# Streaming motion: the velocity plateau and a wrong average over energy

## Result

A carrier of mass $m$ that accelerates freely from rest to the energy $\hbar\omega$ of an optical phonon, and then emits that phonon at once, has the drift velocity and mean kinetic energy

$$v_d=\sqrt{\frac{\hbar\omega}{2m}},\qquad \langle\varepsilon\rangle=\frac{\hbar\omega}{3}. \tag{1}$$

Both are averages over time, and neither depends on the field. The drift velocity as a function of field is therefore a plateau wherever the premises below hold.

**Averaging uniformly in energy is wrong.** It gives $\hbar\omega/2$ for the mean energy, which is $3/2$ of the correct value, and a drift velocity that is $4/3$ of the correct value. The error shows itself as a violation of energy conservation: the field appears to supply four units of energy for every three that the phonons remove.

## Premises and conventions

1. The carriers are independent holes of charge $e>0$ in one isotropic parabolic band. Their kinetic energy $\varepsilon=p^2/(2m)$ is counted from the band edge into the band, and it is initially below $\hbar\omega$.
2. A uniform, constant electric field of magnitude $F$ points along $+z$. Below the threshold $\hbar\omega$ the motion is semiclassical, $\dot p_z=eF$, with no scattering and no phonon absorption.
3. The optical phonon has the same energy $\hbar\omega$ at every wave vector. A hole that reaches the threshold emits one phonon without delay. The phonon takes up the energy and the momentum, and the hole is left at rest.
4. The drift velocity and the mean energy are the long-time averages of the velocity $v$ along $z$ and of $\varepsilon$. Plain brackets $\langle\;\rangle$ denote this average.

For a hole at rest at $t=0$, premises 1 and 2 give

$$v(t)=\frac{eFt}{m},\qquad \varepsilon(t)=\frac{(eFt)^2}{2m},\qquad z(t)=\frac{eFt^2}{2m}. \tag{2}$$

The flight ends when $\varepsilon=\hbar\omega$. Its final velocity $v_0$, duration $t_0$ and length $L$ are

$$v_0=\sqrt{\frac{2\hbar\omega}{m}},\qquad t_0=\frac{mv_0}{eF},\qquad L=\frac{\hbar\omega}{eF}. \tag{3}$$

By premise 3 the flight then repeats with period $t_0$. This periodic motion is called streaming. Equations (2) and (3) are correct and are shared by the wrong attempt and the mended derivation.

## The wrong attempt

*The reasoning in this section is wrong, and so are its three numbered lines. The label w marks the quantities that come from it.*

In every cycle the energy climbs from zero to $\hbar\omega$ and passes once through each value in between. No value is skipped and none is repeated, so the attempt gives equal weight to equal energy intervals and takes the probability density to be

$$P_{\rm w}(\varepsilon)=\frac{1}{\hbar\omega},\qquad 0<\varepsilon<\hbar\omega. \qquad\text{(wrong)} \tag{W1}$$

The mean energy then lies halfway up the interval:

$$\varepsilon_{\rm w}=\int_0^{\hbar\omega}\varepsilon\,P_{\rm w}\,d\varepsilon=\frac{\hbar\omega}{2}. \qquad\text{(wrong)} \tag{W2}$$

The hole moves along the field with $v=\sqrt{2\varepsilon/m}$, so the same weight gives

$$v_{\rm w}=\frac{1}{\hbar\omega}\int_0^{\hbar\omega}\sqrt{\frac{2\varepsilon}{m}}\,d\varepsilon=\frac23\,v_0=\sqrt{\frac{8\hbar\omega}{9m}}. \qquad\text{(wrong)} \tag{W3}$$

## The symptom

The density (W1) is normalised. The results (W2) and (W3) have the right dimensions, are independent of the field, and scale with $m$ and $\hbar\omega$ as Eq. (1) does. None of these checks detects the error, but two conservation laws do.

**The energy balance fails.** The field delivers to a hole the mean power $eF$ times its drift velocity. In one period the hole returns to its initial state and emits one phonon, so the work done in the time $t_0$ has to equal $\hbar\omega$. With $eFt_0=mv_0$ from Eq. (3), the attempt gives instead

$$eF\,v_{\rm w}\,t_0=\frac23\,mv_0^2=\frac43\,\hbar\omega. \tag{4}$$

A surplus of $\hbar\omega/3$ is left in every cycle. The premises contain no second channel of loss, so the surplus would accumulate as kinetic energy without bound. That contradicts $\varepsilon\le\hbar\omega$. In terms of distance, Eq. (4) has the hole advancing by $4L/3$ in a period during which it travels $L$.

**The distribution is not stationary.** Between emissions a hole moves up the energy axis at the rate

$$\dot\varepsilon=eFv=eF\sqrt{\frac{2\varepsilon}{m}}. \tag{5}$$

Conservation of the number of holes requires, for $0<\varepsilon<\hbar\omega$,

$$\frac{\partial P}{\partial t}+\frac{\partial J}{\partial\varepsilon}=0,\qquad J=P\,\dot\varepsilon. \tag{6}$$

A stationary density must therefore carry the same flux $J$ at every energy. The density (W1) carries

$$J_{\rm w}=\frac{eF}{\hbar\omega}\sqrt{\frac{2\varepsilon}{m}}=\frac{2}{t_0}\sqrt{\frac{\varepsilon}{\hbar\omega}}. \tag{7}$$

This flux is zero at the bottom of the interval and $2/t_0$ at the top. Holes leave through the threshold while none set out from rest, although premise 3 returns each of them to rest.

## The faulty line

The fault is in (W1). The integrals in (W2) and (W3) are evaluated correctly, but with the wrong weight. Passing once through every energy means that the *flux* is the same at every energy. The *probability* of an interval is the fraction of the period spent in it, and the time $dt=d\varepsilon/\dot\varepsilon$ needed to cross it is longer where the hole is slow.

By Eqs. (2) and (3), the energy $\varepsilon$ is reached at $t=t_0\sqrt{\varepsilon/\hbar\omega}$. The fraction of the period spent between $\varepsilon_a$ and $\varepsilon_b$ is thus $\sqrt{\varepsilon_b/\hbar\omega}-\sqrt{\varepsilon_a/\hbar\omega}$. For four equal energy intervals:

| Range of $\varepsilon/\hbar\omega$ | Weight in (W1), wrong | Fraction of the period |
|---|---|---|
| 0 to 1/4 | 1/4 | 0.500 |
| 1/4 to 1/2 | 1/4 | 0.207 |
| 1/2 to 3/4 | 1/4 | 0.159 |
| 3/4 to 1 | 1/4 | 0.134 |

The hole spends half of its time in the lowest quarter of the energy range.

The average that the attempt has computed can be identified. Since $d\varepsilon=eF\,dz=eFv\,dt$, a uniform weight in energy is a uniform weight along the path. For any quantity $A$ that depends on the state of the hole,

$$A_{\rm w}=\frac{1}{L}\int_0^L A\,dz=\frac{\int_0^{t_0}Av\,dt}{\int_0^{t_0}v\,dt}=\frac{\langle Av\rangle}{\langle v\rangle}. \tag{8}$$

Each instant has been counted in proportion to the velocity at that instant. Subtracting $\langle A\rangle$ gives the error as a covariance:

$$A_{\rm w}-\langle A\rangle=\frac{\langle Av\rangle-\langle A\rangle\langle v\rangle}{\langle v\rangle}. \tag{9}$$

Velocity and energy both increase with $v$, so their covariances with $v$ are positive and the attempt overestimates both.

## The mended derivation

**Reduction to one cycle.** A hole that starts below threshold has $|p_z|<mv_0$. Because $p_z$ grows at the rate $eF$, the hole reaches the threshold within a time $2t_0$, and it is at rest after that first emission. A long observation consists of this first flight, a number of whole cycles and one unfinished cycle. The first and last pieces together last less than $3t_0$, and $v$ and $\varepsilon$ are bounded. Their contribution to the average therefore vanishes as the observation time grows, leaving

$$\langle A\rangle=\frac{1}{t_0}\int_0^{t_0}A(t)\,dt, \tag{10}$$

whatever the initial state below threshold.

**The two averages.** Put $u=t/t_0$. Then $v=v_0u$ and $\varepsilon=\hbar\omega\,u^2$, with $u$ uniformly distributed between 0 and 1:

$$v_d=v_0\int_0^1u\,du=\frac{v_0}{2}=\sqrt{\frac{\hbar\omega}{2m}},\qquad \langle\varepsilon\rangle=\hbar\omega\int_0^1u^2\,du=\frac{\hbar\omega}{3}. \tag{11}$$

This proves Eq. (1). The field has dropped out because it sets the time scale of the cycle and leaves its shape unchanged. Doubling $F$ halves both $L$ and $t_0$, and their ratio $L/t_0=v_d$ stays the same.

**The correct weight in energy.** Energy may serve as the integration variable, provided that the time per unit energy is included. From $P\,d\varepsilon=dt/t_0$ and Eq. (5), the line that replaces (W1) is

$$P(\varepsilon)=\frac{1}{t_0\,\dot\varepsilon}=\frac{1}{2\sqrt{\hbar\omega\,\varepsilon}},\qquad 0<\varepsilon<\hbar\omega. \tag{12}$$

The singularity at zero energy is integrable, and the integral of $P$ is 1. For any exponent $s>0$ the correct and wrong moments are

$$\langle\varepsilon^s\rangle=\frac{(\hbar\omega)^s}{2s+1},\qquad (\varepsilon^s)_{\rm w}=\frac{(\hbar\omega)^s}{s+1},\qquad \frac{(\varepsilon^s)_{\rm w}}{\langle\varepsilon^s\rangle}=\frac{2s+1}{s+1}. \tag{13}$$

The velocity corresponds to $s=1/2$ and has the error factor $4/3$. The energy corresponds to $s=1$ and has the error factor $3/2$.

The probability density, in units of $1/\hbar\omega$, is plotted against $\varepsilon/\hbar\omega$ for Eq. (12) and for the wrong line (W1); in these units neither curve depends on the field, the mass or the phonon energy. The correct density rises without bound toward zero energy, where the hole is slow, and falls to half the uniform value at the threshold. The curves cross at $\varepsilon=\hbar\omega/4$, so the attempt gives too little weight to all energies below this point and too much to all above it, which is why it overestimates every moment in Eq. (13).

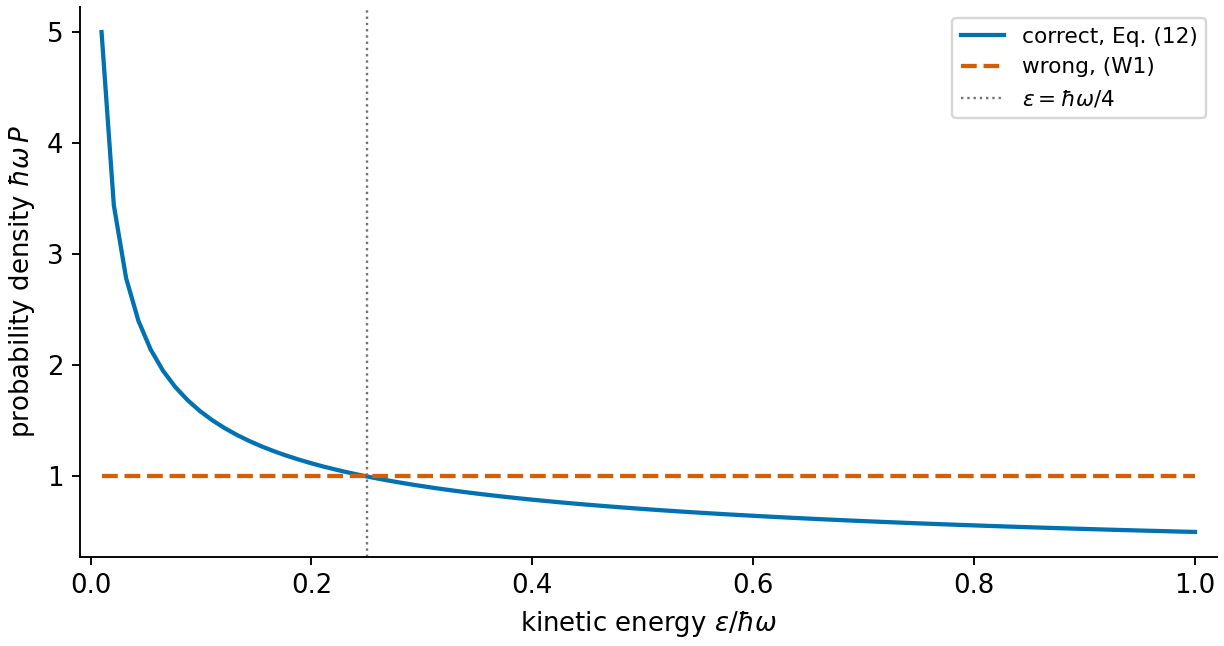

**Both symptoms disappear.** The work done in one period is now

$$eF\,v_d\,t_0=\frac12\,mv_0^2=\hbar\omega, \tag{14}$$

which is the energy of the one phonon emitted. The flux is $J=P\dot\varepsilon=1/t_0$ at every energy, equal to the emission rate. Conversely, a constant flux in Eq. (6) forces $P\propto1/\dot\varepsilon$, and normalisation then gives Eq. (12). The average over a stationary ensemble of streaming holes thus equals the time average of one hole.

**Drift and spread.** The velocity variance is $\langle v^2\rangle-v_d^2=v_0^2/3-v_0^2/4=v_0^2/12$. The mean energy accordingly splits into a part from the drift and a part from the spread of velocities:

$$\langle\varepsilon\rangle=\frac12mv_d^2+\frac12m\left(\langle v^2\rangle-v_d^2\right)=\frac{\hbar\omega}{4}+\frac{\hbar\omega}{12}. \tag{15}$$

Inserting the same variance in Eq. (9) gives $v_{\rm w}-v_d=v_0/6$, which is the difference between (W3) and Eq. (11).

## Size of the error for holes in diamond

Take holes in pure diamond at 20 K, with a given optical phonon energy of 163 meV. The valence band is modelled as one isotropic parabolic band with an assumed mass of 0.5 times the free-electron mass $m_e$, and premises 1 to 4 are taken to hold. The velocities, times and powers below rest on this mass and belong to the model. The mean energies and the error factors do not depend on it.

The ratio $\hbar\omega/k_BT$ is 94.6, so the Bose occupation $1/(e^{\hbar\omega/k_BT}-1)$ of the optical mode is 8.4 × 10⁻⁴². Premise 2 sets this occupation to zero, and the temperature does not enter Eq. (1). The velocity at threshold is $v_0$ = 3.39 × 10⁷ cm/s.

| Quantity | Correct | Wrong attempt | Excess | Relative error |
|---|---|---|---|---|
| Drift velocity (cm/s) | 1.69 × 10⁷ | 2.26 × 10⁷ | 5.64 × 10⁶ | +33.3 % |
| Mean kinetic energy (meV) | 54.3 | 81.5 | 27.2 | +50.0 % |

The next table applies the energy balance at three given fields. The power columns are per hole. By Eq. (14), the phonon power $\hbar\omega/t_0$ equals the correct input $eFv_d$.

| $F$ (kV/cm) | $t_0$ (ps) | $L$ (nm) | $L/t_0$ (cm/s) | $\hbar\omega/t_0$ (meV/ps) | $eFv_{\rm w}$, wrong (meV/ps) |
|---|---|---|---|---|---|
| 2 | 4.81 | 815 | 1.69 × 10⁷ | 33.9 | 45.2 |
| 5 | 1.93 | 326 | 1.69 × 10⁷ | 84.7 | 113 |
| 10 | 0.963 | 163 | 1.69 × 10⁷ | 169 | 226 |

The fourth column is the plateau. At each field the wrong input exceeds the phonon power by one third, which leaves 54.3 meV unaccounted for in every cycle.

**Drift time.** For a layer of given thickness $d$ = 0.1 mm, the drift time $d/v_d$ is 591 ps. The attempt gives 443 ps, which is too short by one quarter.

**Mass inferred from a plateau.** Solving Eq. (1) for the mass gives $m=\hbar\omega/(2v_d^2)$, whereas (W3) applied to the same velocity gives $8\hbar\omega/(9v_d^2)$. The second is $16/9$ times the first. The plateau of the model, produced by a mass of 0.5 $m_e$, would be read as a mass of 0.889 $m_e$.

**Choice of phonon energy.** The compiled transverse optical wavenumber of diamond, 1332 cm⁻¹ (listed in arXiv:cond-mat/0412643), corresponds to 165 meV. Using it in place of 163 meV raises both velocities by 0.66 % and both mean energies by 1.3 %. The error factors $4/3$ and $3/2$ are unchanged, because the ratio in Eq. (13) contains neither the phonon energy nor the mass nor the field.